## Mechanocaloric heat in a helium-filled chuck groove

### Problem

Helium process gas fills a groove in a wafer chuck, closed on top by the wafer. The $x$ axis runs along the groove from port A to port B, and $\Delta$ means the value at B minus the value at A.

| Quantity | Value |
|---|---|
| depth $d$ | 50 µm |
| width $w$ | 1 mm |
| length $\ell$ | 40 mm |
| mean temperature $T$ | 300 K |
| mean pressure $p$ | 500 Pa |

Two steady runs give these readings, which are exercise data:

- **Run 1, thermal creep.** Equal port pressures, $\Delta T$ = +10 K. Molecules flow from A to B at $\dot N_1$ = 5.5 × 10¹³ s⁻¹.
- **Run 2, pressure-driven flow.** Uniform wall temperature, $\Delta p$ = −10 Pa. Molecules flow from A to B at $\dot N_2$ = 1.3 × 10¹⁴ s⁻¹.

Find

1. the heat flow $\dot Q$ along the groove in run 2, with its direction;
2. the pressure difference that stops the net flow when $\Delta T$ = +10 K.

**Premises.** The gas is monatomic and dilute, with elastic collisions. The groove is long and uniform along $x$. At each $x$ all walls share one temperature. They neither gain nor lose molecules on balance, and their scattering is reciprocal (step 3). Responses are kept to first order in the gradients.

### Solution

**1. Driving terms.** Write $f=f_0(1+h)$, where $f_0$ is the Maxwellian at rest with local $p(x)$ and $T(x)$:

$$f_0=\frac{p}{k_BT}\left(\frac{m}{2\pi k_BT}\right)^{3/2}e^{-c^2},\qquad c^2=\frac{mv^2}{2k_BT}.$$

At fixed $\mathbf v$,

$$\frac{\partial\ln f_0}{\partial x}=\frac{d\ln p}{dx}+\left(c^2-\tfrac52\right)\frac{d\ln T}{dx}.$$

Set $\phi_1=1$ and $\phi_2=c^2-\tfrac52$. To first order $h=h_1\,d\ln p/dx+h_2\,d\ln T/dx$, where each $h_j$ depends on $\mathbf v$ and on the position in the cross-section, and

$$Dh_j\equiv\mathbf v_\perp\!\cdot\nabla_\perp h_j-\mathcal C h_j=-v_x\phi_j .$$

$\mathcal C$ is the linearised Boltzmann collision operator.

**2. Flows in matched units.** With $\langle a,b\rangle=\int dA\int d^3v\,f_0\,ab$,

$$\dot N=\langle v_x\phi_1,h\rangle,\qquad \frac{\dot Q}{k_BT}=\langle v_x\phi_2,h\rangle .$$

So $\dot Q$ is the energy flow minus the enthalpy $\tfrac52k_BT$ per molecule carried. A pure drift, $h\propto v_x$, gives $\dot Q=0$, because $\int_0^\infty c^4(c^2-\tfrac52)e^{-c^2}dc=0$.

Define $\Lambda_{ij}=-\langle v_x\phi_i,h_j\rangle$. Then

$$\dot N=-\Lambda_{11}\frac{d\ln p}{dx}-\Lambda_{12}\frac{d\ln T}{dx},\qquad
\frac{\dot Q}{k_BT}=-\Lambda_{21}\frac{d\ln p}{dx}-\Lambda_{22}\frac{d\ln T}{dx}.$$

**3. The wall term vanishes.** Let $v_n$ be the velocity component along the normal into the gas, and $R(\mathbf v'\to\mathbf v)$ the scattering kernel. For $v_n>0$,

$$v_nf_0(\mathbf v)h(\mathbf v)=\int_{v_n'<0}|v_n'|f_0(\mathbf v')R(\mathbf v'\to\mathbf v)h(\mathbf v')\,d^3v'.$$

Reciprocity of the wall means

$$|v_n'|f_0(\mathbf v')R(\mathbf v'\to\mathbf v)=|v_n|f_0(\mathbf v)R(-\mathbf v\to-\mathbf v').$$

Consider $B=\int f_0v_n\,h_1(\mathbf v)h_2(-\mathbf v)\,d^3v$ at a wall point. Split it by the sign of $v_n$ and insert the wall law for the leaving molecules:

$$B=\int_{v_n>0}\!\!d^3v\int_{v_n'<0}\!\!d^3v'\,|v_n'|f_0(\mathbf v')R(\mathbf v'\to\mathbf v)\left[h_1(\mathbf v')h_2(-\mathbf v)-h_2(\mathbf v')h_1(-\mathbf v)\right].$$

In the second product rename $\mathbf v\to-\mathbf v'$, $\mathbf v'\to-\mathbf v$. By reciprocity it then equals the first, so $B=0$.

**4. Reciprocity of the coefficients.** Let $(Uh)(\mathbf v)=h(-\mathbf v)$. For elastic collisions $\mathcal C$ is symmetric in $\langle\cdot,\cdot\rangle$ and commutes with $U$. The streaming term changes sign under $U$ and again on integration by parts, whose boundary term is zero by step 3. Hence

$$\langle Uh_2,Dh_1\rangle=\langle UDh_2,h_1\rangle .$$

Insert $Dh_j=-v_x\phi_j$. Since $v_x\phi_j$ is odd under $U$,

$$\langle h_2,v_x\phi_1\rangle=\langle v_x\phi_2,h_1\rangle
\quad\Longrightarrow\quad \boxed{\Lambda_{12}=\Lambda_{21}} .$$

The molecule flow per $d\ln T/dx$ equals the heat flow, in units of $k_BT$, per $d\ln p/dx$, with the same sign. No step fixed the ratio of mean free path to groove depth, so under the premises the equality holds at every Knudsen number.

**5. Sign check without collisions.** For diffuse walls $h_j=-v_x\phi_j\,s/v$, where $s$ is the distance back to the wall along the flight path. The geometric factor cancels in the ratio:

$$\frac{\Lambda_{21}}{\Lambda_{11}}=\frac{\int_0^\infty c^3(c^2-\frac52)e^{-c^2}dc}{\int_0^\infty c^3e^{-c^2}dc}=-\frac12 .$$

In this limit creep runs towards the hot end, and pressure-driven flow sends heat towards the high-pressure end.

Step 5 is illustrated by its integrand $c^3(c^2-\tfrac52)e^{-c^2}$, plotted against $c$ together with the pure-drift integrand $c^4(c^2-\tfrac52)e^{-c^2}$ of step 2, each divided by its integral without the bracket. Both change sign at $c^2=\tfrac52$. For the drift the negative and positive areas cancel, whereas without collisions the slower molecules weigh more and the negative area prevails, leaving the net value $-\tfrac12$.

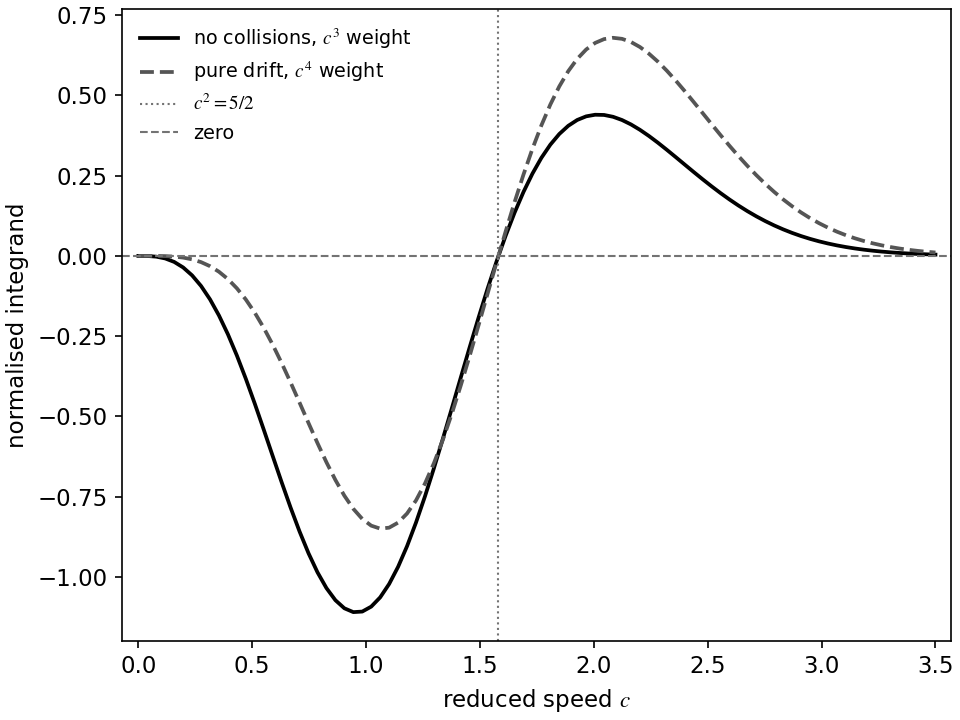

**6. Coefficients from the readings.** To first order the $\Lambda_{ij}$ are constant along the groove, $\Delta\ln T=\Delta T/T$ and $\Delta\ln p=\Delta p/p$. Molecules are counted as pure numbers.

$$\Lambda_{12}=-\dot N_1\,\ell\,\frac{T}{\Delta T},\qquad \Lambda_{11}=-\dot N_2\,\ell\,\frac{p}{\Delta p}.$$

- Run 1: $\Lambda_{12}$ = −(5.5 × 10¹³ s⁻¹)(0.040 m)(300 K)/(10 K) = −6.60 × 10¹³ m/s.
- Run 2: $\Lambda_{11}$ = (1.3 × 10¹⁴ s⁻¹)(0.040 m)(500 Pa)/(10 Pa) = 2.60 × 10¹⁴ m/s.

**7. Heat flow in run 2.** With $\Lambda_{21}=\Lambda_{12}$ and uniform temperature,

$$\dot Q=-k_BT\,\Lambda_{21}\frac{\Delta p}{p\,\ell}=k_BT\,\dot N_1\,\frac{T}{\Delta T}\,\frac{\Delta p}{p}.$$

Here $k_BT$ = 4.14 × 10⁻²¹ J and $\Delta p/p$ = −0.020, so

**$\dot Q$ = −1.37 × 10⁻⁷ W.**

The minus sign means from B to A: heat flows towards the high-pressure port, against the molecules. Over the cross-section $wd$ = 5.0 × 10⁻⁸ m² the mean heat flux is 2.73 W/m² in magnitude.

The total energy flow is $\dot Q+\tfrac52k_BT\dot N_2$ = 1.21 × 10⁻⁶ W. It is positive, so energy as a whole still moves from A to B.

**8. Pressure difference at zero net flow.** Setting $\dot N=0$ gives

$$\Delta p=-p\,\frac{\Lambda_{12}}{\Lambda_{11}}\,\frac{\Delta T}{T}.$$

The ratio is $-\Lambda_{12}/\Lambda_{11}$ = 0.254, and $\Delta T/T$ = 0.0333. Hence

**$\Delta p$ = +4.23 Pa,**

with the higher pressure at the hot port B.

By $\Lambda_{12}=\Lambda_{21}$ the same ratio is $-\dot Q/(k_BT\dot N_2)$ in run 2. Each molecule carried by the pressure-driven flow is therefore accompanied by a heat of 0.254 $k_BT$ in the opposite direction.